Dear colleague,

Two flat terraces separated by one potential drop show how temperature enters the backscattering of a silicon FET. Let $x=0$ be the top of the source barrier and $x=L$ the drain end. The electron energy is $-qV(x)$, with $q>0$, $V(0)=0$ and $V$ nondecreasing. Write $\phi=qV/kT$.

I assume nondegenerate forward and backward streams $F^\pm$, both with the constant speed $v_T$, so that $n=(F^++F^-)/v_T$. The forward stream backscatters at the rate $1/\lambda$ per length, whatever the field. In equilibrium $F^+=F^-\propto e^{\phi}$, which fixes the reverse rate as $1/\lambda+\phi'$:
\begin{equation}
\frac{dF^+}{dx}=\frac{dF^-}{dx}=-\frac{F^+}{\lambda}+\left(\frac1\lambda+\phi'\right)F^- .
\end{equation}
Hence $J=F^+-F^-$ is constant, and
\begin{equation}
\frac{dF^-}{dx}=\phi'F^--\frac{J}{\lambda}.
\end{equation}
High drain bias means here that no flux returns from the drain: $F^-(L)=0$.

\textbf{The two-terrace model.} Terrace 1 has length $w_1$ and $V=0$. Terrace 2 has length $w_2$ and lies lower in energy by $\Delta$. Put $s=e^{-\Delta/kT}$.

On terrace 2, $\phi'=0$, so $F^-$ grows from zero at the drain to $Jw_2/\lambda$ at the step. Across a step of vanishing width $F^-e^{-\phi}$ is continuous, so the fraction $s$ climbs back. Terrace 1 adds $Jw_1/\lambda$. With $F^+(0)=J+F^-(0)$,
\begin{equation}
r=\frac{F^-(0)}{F^+(0)}=\frac{\ell}{\ell+\lambda},\qquad \ell=w_1+s\,w_2 .
\end{equation}

For numbers I assume $w_1=2$ nm, $w_2=10$ nm, $\Delta=20$ meV and $\lambda=20$ nm, the same at both temperatures:

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $s$ & $\ell$ (nm) & $r$\\ \hline
300 & 0.461 & 6.61 & 0.248\\
77 & 0.0491 & 2.49 & 0.111
\end{tabular}
\end{center}

Cooling lowers $r$ because fewer electrons climb back over the step. As $s\to0$, terrace 1 still leaves $r=w_1/(w_1+\lambda)=0.0909$.

Temperature $T$ runs along the horizontal axis of the figure, which shows $r$ for the two terraces with $w_1=2$ nm, $w_2=10$ nm, $\Delta=20$ meV and $\lambda=20$ nm held fixed. At the cold end the curve lies flat on the value set by terrace 1 alone, and it rises on warming as more electrons climb back over the step.

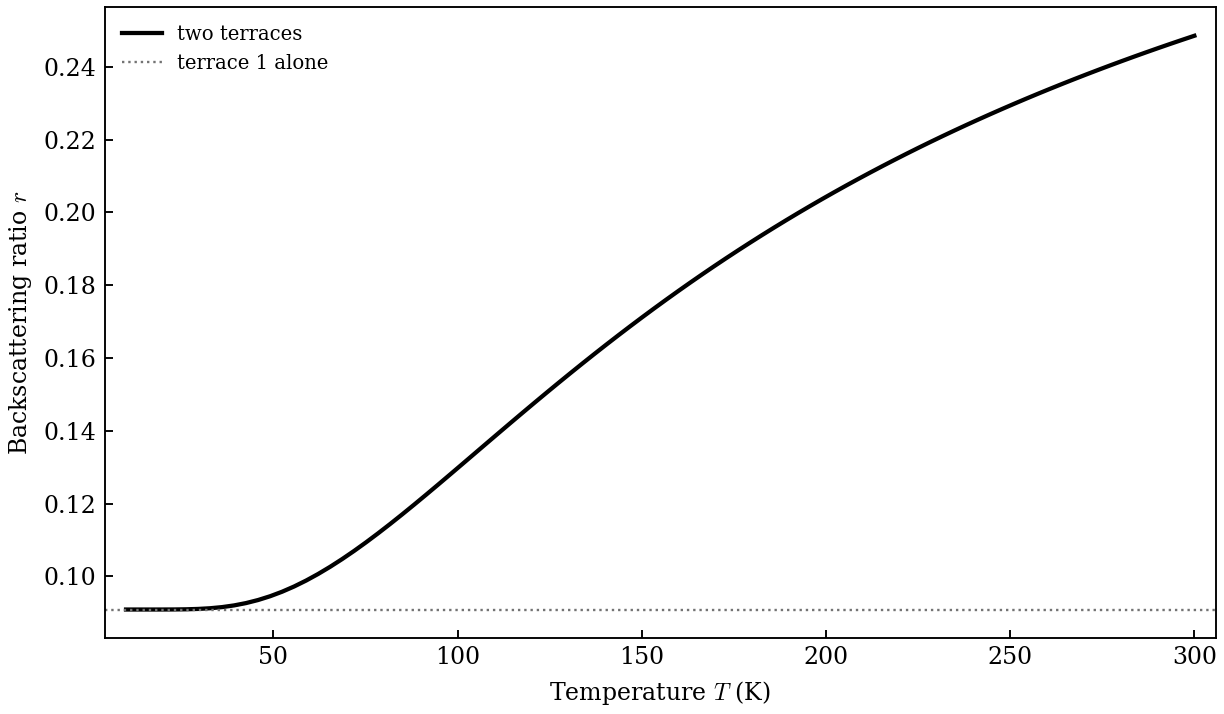

\textbf{The general statement.} For any such $V(x)$, multiply the equation for $F^-$ by $e^{-\phi}$ and integrate from $0$ to $L$. This gives $F^-(0)=J\ell/\lambda$, and therefore
\begin{equation}
r=\frac{\ell}{\ell+\lambda},\qquad \ell=\int_0^L e^{-qV(x)/kT}\,dx .
\end{equation}
For the terraces the integral is $w_1+s\,w_2$, so the model and the general result agree exactly.

The same flux equations take drift-diffusion form:
\begin{equation}
J=D\left(n\phi'-\frac{dn}{dx}\right),\qquad D=\frac{\lambda v_T}{2+\lambda\phi'} .
\end{equation}
On each terrace $D=\lambda v_T/2$. The boundary conditions are $v_Tn(0)+J=2F^+(0)$ and $v_Tn(L)=J$.

Two smooth profiles follow from the integral. A constant field of magnitude $E$, with $V=Ex$, gives
\begin{equation}
\ell=\frac{kT}{qE}\left(1-e^{-qEL/kT}\right).
\end{equation}
For $V=(kT/q)(x/L_{kT})^a$ with $a>0$, where $L_{kT}$ is the distance over which the energy falls by $kT$, the limit $L/L_{kT}\to\infty$ gives
\begin{equation}
\ell=L_{kT}\,\Gamma\!\left(1+\frac1a\right).
\end{equation}
If the profile $V(x)$ stays fixed on cooling, $L_{kT}$ and $\ell$ scale as $T^{1/a}$. In this limit, cooling a linear profile from 300 K to 77 K multiplies $\ell$ by 0.257.